# Thermophoretic suppression of GaN particle deposition on a hot wafer

## Problem

GaN particles formed in the gas above a wafer diffuse towards it through a stagnant gas layer. The wafer is hotter than the outer edge of the layer, so thermophoresis drives the particles away from it.

**Geometry and sign convention.** The coordinate $z$ is measured from the wafer ($z=0$) into the gas, and the layer ends at $z=L$. Velocities and fluxes $J$ are positive away from the wafer. The deposition flux is $\Gamma=-J$, which is positive towards the wafer.

**Given data**

| Quantity | Value |
|---|---|
| wafer temperature $T_w$ | 1350 K |
| temperature at the layer edge $T_e$ | 1150 K |
| layer thickness $L$ | 2 mm |
| gas pressure $p$ | 10000 Pa |
| mass of a gas molecule $m$ | 28 amu |
| hard-sphere diameter of a gas molecule $\sigma$ (assumed) | 0.37 nm |
| collision diameters $a$ of the particles | 2, 3 and 4 nm |
| number density $N_0$ at $z=L$, for each size | 10⁶ cm⁻³ |

**Premises**

1. The carrier is a model gas of smooth hard spheres. It is ideal, at rest and at uniform pressure.
2. The GaN particles are rigid spheres, much heavier than a gas molecule, which reflect molecules specularly. The collision diameter $a$ is the geometric diameter plus $\sigma$, so the collision cross-section is $\pi a^2/4$.
3. The particles are much smaller than the mean free path of the gas (free-molecular regime), and the layer is much thicker than that path.
4. The temperature is linear in $z$. The transport coefficients are evaluated at the mean temperature $T=(T_w+T_e)/2$ and held constant across the layer.
5. The particles are dilute and neither grow, evaporate nor coagulate in the layer. Their drift is overdamped, and no force acts on them other than that of the gas.
6. Each particle that touches the wafer stays there, so $N(0)=0$.

**Tasks**

(a) Derive the ratio $S$ of the deposition flux to its value for pure diffusion, in terms of $\mathrm{Pe}=vL/D_p$. Here $v$ is the thermophoretic speed and $D_p$ the particle diffusion coefficient.

(b) Derive $D_p$, $v$ and $\mathrm{Pe}$ from the momentum that gas molecules transfer to a particle.

(c) Calculate $D_p$, $\mathrm{Pe}$, $S$ and $\Gamma$ for the three sizes.

(d) Calculate the total deposition flux of the three sizes, and its ratio to the total for pure diffusion.

(e) Find the collision diameter at which $S$ = 0.01.

(f) The temperatures of the wafer and the layer edge are exchanged. Find the new ratio for the largest of the three sizes.

## Solution

### (a) Deposition through the layer

The particle flux is the sum of diffusion and drift:

$$J=-D_p\frac{dN}{dz}+vN .$$

In the steady state, without sources in the layer, $J$ does not depend on $z$. Multiplication by $e^{-vz/D_p}$ turns the equation into

$$\frac{d}{dz}\left(N e^{-vz/D_p}\right)=-\frac{J}{D_p}\,e^{-vz/D_p}.$$

Integration from $0$ to $L$, with $N(0)=0$ and $N(L)=N_0$, gives

$$N_0e^{-\mathrm{Pe}}=\frac{\Gamma}{D_p}\,\frac{L}{\mathrm{Pe}}\left(1-e^{-\mathrm{Pe}}\right).$$

Hence

$$\Gamma=\frac{D_pN_0}{L}\,\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}.$$

For $\mathrm{Pe}\to0$ the second factor tends to 1, and the pure-diffusion flux $\Gamma_0=D_pN_0/L$ remains. The required ratio is therefore

$$\boxed{S=\frac{\Gamma}{\Gamma_0}=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}}$$

Its derivative is

$$\frac{dS}{d\mathrm{Pe}}=\frac{e^{\mathrm{Pe}}(1-\mathrm{Pe})-1}{(e^{\mathrm{Pe}}-1)^2}.$$

The numerator vanishes at $\mathrm{Pe}=0$ and has the derivative $-\mathrm{Pe}\,e^{\mathrm{Pe}}$, so it is negative for $\mathrm{Pe}>0$. Thus $S$ falls steadily as $\mathrm{Pe}$ rises, and each value of $S$ between 0 and 1 belongs to one positive $\mathrm{Pe}$.

### (b) Diffusion coefficient, thermophoretic speed and Péclet number

**Force on a particle.** A molecule that strikes the sphere at an angle $\theta$ to the surface normal is deflected by $\pi-2\theta$. Averaged over the collision disk, the cosine of the deflection is

$$\int_0^{\pi/2}(-\cos2\theta)\,2\sin\theta\cos\theta\,d\theta=0 .$$

The molecules therefore leave with no mean momentum along their incoming direction, and by symmetry with none across it. Each collision transfers on average the full incoming momentum $m\mathbf c$. With the velocity distribution $f(\mathbf c)$ in the frame of the particle, the force is

$$\mathbf F=\frac{\pi a^2}{4}\,m\int c\,\mathbf c\,f(\mathbf c)\,d^3c .$$

In the free-molecular regime $f$ is the distribution of the gas undisturbed by the particle.

**Drag.** For a particle moving with a small velocity $\mathbf u$ through a uniform gas, to first order in $\mathbf u$,

$$f=f_M\left(1-\frac{m\,\mathbf c\cdot\mathbf u}{k_BT}\right),$$

where $f_M$ is the Maxwell distribution with number density $n=p/(k_BT)$. Let $w=c/\sqrt{2k_BT/m}$. The Maxwell average needed is $\langle w^3\rangle=4/\sqrt\pi$, and the angular average of $\cos^2$ is $1/3$. The force is $-\zeta\mathbf u$ with

$$\zeta=\frac{\pi a^2}{4}\,\frac{m^2n}{3k_BT}\left(\frac{2k_BT}{m}\right)^{3/2}\frac{4}{\sqrt\pi}
=\frac23\sqrt{2\pi mk_BT}\;n\,a^2 .$$

The Einstein relation then gives

$$D_p=\frac{k_BT}{\zeta}=\frac{3k_BT}{2\sqrt{2\pi mk_BT}\;n\,a^2}.$$

**Thermophoretic force.** In a gas at rest with a temperature gradient, the first Chapman–Enskog approximation is

$$f=f_M\left[1+B\left(\tfrac52-w^2\right)c_z\frac{dT}{dz}\right].$$

The constant $B$ follows from the heat flux. Since $\langle w^4(\tfrac52-w^2)\rangle=-15/4$,

$$q_z=\int\frac{mc^2}{2}c_zf\,d^3c=-\frac52\,\frac{Bn(k_BT)^2}{m}\,\frac{dT}{dz}.$$

Comparison with Fourier's law $q_z=-\kappa\,dT/dz$ yields

$$B=\frac{2m\kappa}{5n(k_BT)^2}.$$

The force integral contains $\langle w^3(\tfrac52-w^2)\rangle=-2/\sqrt\pi$, so that

$$F_z=-\frac{2\sqrt{2\pi}}{15}\,a^2\kappa\sqrt{\frac{m}{k_BT}}\;\frac{dT}{dz}.$$

Here $dT/dz=-\Delta T/L$ with $\Delta T=T_w-T_e>0$. The force is positive and points away from the hot wafer.

**Thermophoretic speed.** In overdamped drift $v=F_z/\zeta$. The factor $a^2$ cancels, and with $nk_BT=p$

$$v=\frac{\kappa}{5p}\,\frac{\Delta T}{L}.$$

The speed does not depend on the particle size, whereas $D_p$ falls as $a^{-2}$. Hence $\mathrm{Pe}$ grows as $a^2$.

**Péclet number.** Because $D_p=k_BT/\zeta$,

$$\mathrm{Pe}=\frac{vL}{D_p}=\frac{F_zL}{k_BT}.$$

This is the work of the thermophoretic force across the layer, divided by $k_BT$. For smooth hard spheres the first Chapman–Enskog approximation gives the conductivity

$$\kappa=\frac{75}{64\,\sigma^2}\sqrt{\frac{k_B^3T}{\pi m}} .$$

Insertion into $F_zL/(k_BT)$ gives

$$\boxed{\mathrm{Pe}=\frac{5\sqrt2}{32}\left(\frac a\sigma\right)^2\frac{\Delta T}{T}}$$

The molecular mass, the pressure and the layer thickness have cancelled. At fixed temperatures, a change of $p$ or $L$ within the premises leaves $S$ unchanged. The flux $\Gamma=S D_pN_0/L$ varies as $1/(pL)$, since $D_p$ varies as $1/p$.

### (c) Values for the three sizes

**Gas properties.** The mean temperature is $T$ = 1250 K, and the temperature difference is $\Delta T$ = 200 K. The gas number density is

$n=p/(k_BT)$ = 5.79 × 10¹⁷ cm⁻³.

The hard-sphere formula gives

$\kappa$ = 0.0406 W/(m K).

The temperature gradient has the magnitude

$\Delta T/L$ = 100 K/mm.

**Regime.** The mean free path of the hard-sphere gas is

$$\lambda=\frac{1}{\sqrt2\,\pi\sigma^2n},$$

which is 2.84 µm. It is 709 times the largest of the three collision diameters, and the layer is 705 times as thick as $\lambda$. Both parts of premise 3 are met.

**Drift.** The units of $\kappa\Delta T/(5pL)$ are W/(m² Pa) = m/s. The speed, equal for all three sizes, is

$v$ = 8.12 cm/s.

**Worked case, $a$ = 2 nm.** The drag coefficient is

$\zeta$ = 1.10 × 10⁻¹⁶ kg/s.

The diffusion coefficient is

$D_p=k_BT/\zeta$ = 1.57 cm²/s.

In $\mathrm{Pe}=vL/D_p$ the units (cm/s)·cm/(cm²/s) cancel:

$\mathrm{Pe}$ = 1.03.

The suppression ratio is

$S=\mathrm{Pe}/(e^{\mathrm{Pe}}-1)$ = 0.571.

The pure-diffusion flux is

$\Gamma_0=D_pN_0/L$ = 7.86 × 10⁶ cm⁻² s⁻¹,

and the deposition flux is

$\Gamma=S\Gamma_0$ = 4.49 × 10⁶ cm⁻² s⁻¹.

The same steps for the other sizes complete the table.

| $a$ (nm) | $D_p$ (cm²/s) | $\mathrm{Pe}$ | $S$ | $\Gamma$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 2 | 1.57 | 1.03 | 0.571 | 4.49 × 10⁶ |
| 3 | 0.699 | 2.32 | 0.252 | 8.81 × 10⁵ |
| 4 | 0.393 | 4.13 | 0.0674 | 1.33 × 10⁵ |

From the smallest to the largest size, the deposition flux falls by a factor of 33.9. This is the product of a factor 4 from slower diffusion and a factor 8.47 from stronger thermophoretic suppression.

These values rest on the assumed $\sigma$ and belong to the model gas.

### (d) Total deposition

The particles are dilute, so the three fluxes add:

$\Gamma_{\rm tot}$ = 5.50 × 10⁶ cm⁻² s⁻¹.

For pure diffusion the sum would be

$\Gamma_{0,\rm tot}$ = 1.33 × 10⁷ cm⁻² s⁻¹.

The ratio for the mixture is

$$\frac{\Gamma_{\rm tot}}{\Gamma_{0,\rm tot}}=\frac{\sum_iS_iD_{p,i}}{\sum_iD_{p,i}},$$

with the value 0.413. The weights are the diffusion coefficients, because $N_0$ and $L$ are common to the three sizes. The smallest particles carry the largest weight, and the ratio exceeds the plain mean of the three $S$ values, which is 0.297.

### (e) Collision diameter for the required suppression

The condition is

$$\frac{\mathrm{Pe}_c}{e^{\mathrm{Pe}_c}-1}=S_c,$$

with $S_c$ = 0.01. By part (a) it has one positive root, found numerically:

$\mathrm{Pe}_c$ = 6.475.

Solving the boxed result of part (b) for the diameter gives

$$a_c=\sigma\sqrt{\frac{32\,\mathrm{Pe}_c}{5\sqrt2}\,\frac{T}{\Delta T}} .$$

The square root is dimensionless, so $a_c$ has the unit of $\sigma$:

**$a_c$ = 5.01 nm.**

The mean free path is 567 times this diameter, so the free-molecular premise is met here too. Since $\mathrm{Pe}$ rises with $a$ and $S$ falls with $\mathrm{Pe}$, larger particles within the premises have a ratio below $S_c$.

### (f) Exchanged temperatures

The mean temperature and the magnitude of the gradient are unchanged, but the thermophoretic velocity now points towards the wafer. With $\mathrm{Pe}$ kept as the positive value from part (c), the result of part (a) applies with $\mathrm{Pe}$ replaced by $-\mathrm{Pe}$:

$$S_{\rm cold}=\frac{-\mathrm{Pe}}{e^{-\mathrm{Pe}}-1}=\frac{\mathrm{Pe}}{1-e^{-\mathrm{Pe}}}.$$

For $a$ = 4 nm this gives

**$S_{\rm cold}$ = 4.20.**

Deposition is now enhanced above pure diffusion. The two arrangements are related by

$$\frac{S}{S_{\rm cold}}=e^{-\mathrm{Pe}},$$

which for this size is 0.0160. At equal $N_0$, the hot wafer receives this fraction of the particles that the cold wafer receives.

The ratios for the hot and the cold wafer move apart as the particles grow, one falling ever further below 1 and the other rising above it. They are plotted against the collision diameter $a$ for layer temperatures of 1350 K and 1150 K, exchanged between the two curves, and $\sigma$ = 0.37 nm. The marked lines show where the hot-wafer ratio reaches the value $S_c$ of part (e), at $a_c$ = 5.01 nm.

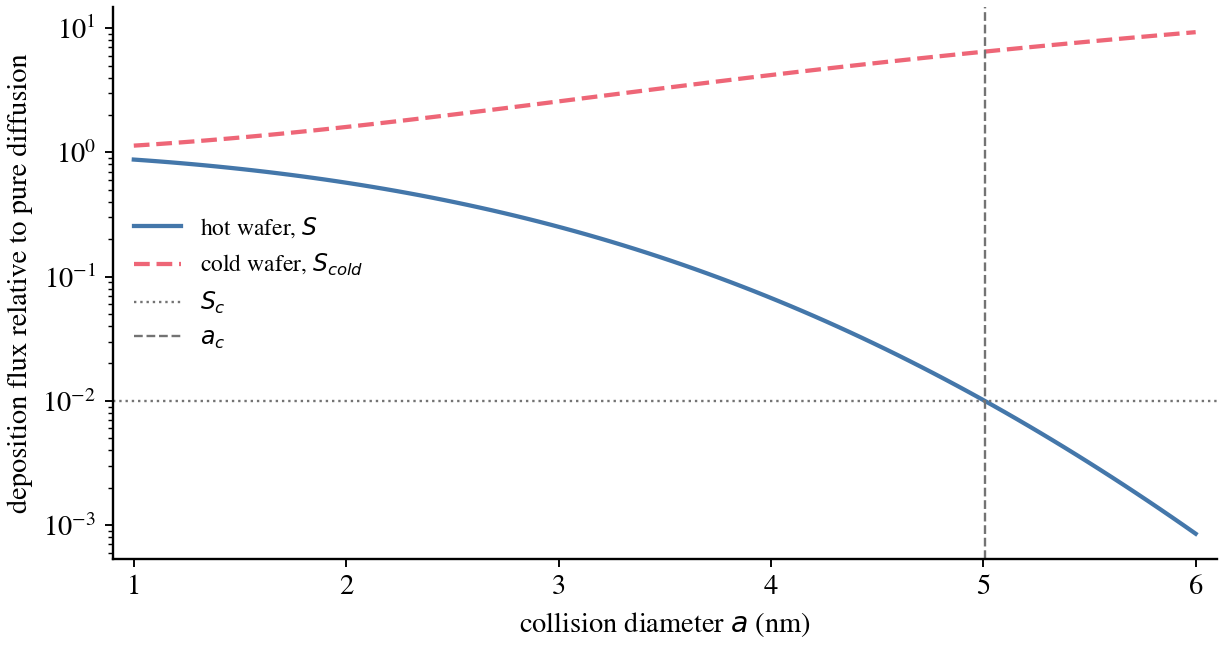

